# Ion friction and mean electron speed

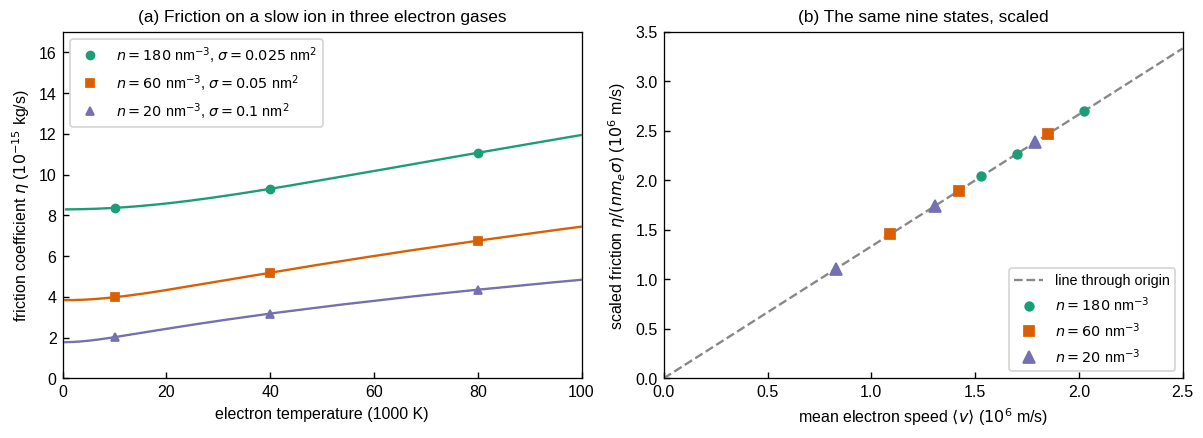

A slow ion crossing an electron gas loses energy. The loss per unit path, divided by the ion's speed, gives the friction coefficient $\eta$. The mean electron speed $\langle v\rangle$ belongs to the gas alone and follows from the electrons' energy distribution, with no ion present. Panel (b) connects the two for calculated gases of free, non-interacting electrons.

Take the orange square at 80 000 K in panel (a), where $\eta\approx6.8\times10^{-15}$ kg/s. With electron density $n=60\ \mathrm{nm^{-3}}$, electron mass $m_e$ and momentum-transfer cross section $\sigma=0.05\ \mathrm{nm^2}$, the product $nm_e\sigma$ is $2.73\times10^{-21}$ kg/m. The quotient is $2.5\times10^6$ m/s. Find that height in panel (b), go across to the dashed line and then down: the horizontal axis gives the mean speed of the electrons, obtained from a drag force.

The slope of the line can be derived by counting collisions. In the ion's frame every electron carries an extra momentum $-m_e\mathbf V$, where $\mathbf V$ is the ion's velocity, and delivers it at a rate $n\sigma v$. This contributes 1 to the slope. Head-on encounters are also more frequent than those from behind, which, averaged over directions, adds $\tfrac13$. Hence

$$\eta=\tfrac43\,n m_e\sigma\langle v\rangle .$$

The exclusion principle does not alter this count, because the blocked collisions cancel in pairs in the total force. It acts only through $\langle v\rangle$, by keeping electrons moving even in a cold gas; this is why the curves in panel (a) start well above zero. Now look at the rightmost triangle in panel (b). It lies between two green circles, so a thin, hot gas fits in among states of a dense one that owes most of its speed to exclusion. The scaled friction does not distinguish the two origins of speed.

The relation requires an ion much slower than the electrons and a $\sigma$ independent of electron energy. For a proton in a metal, $\sigma$ can fall so steeply with energy that moderate heating lowers the friction.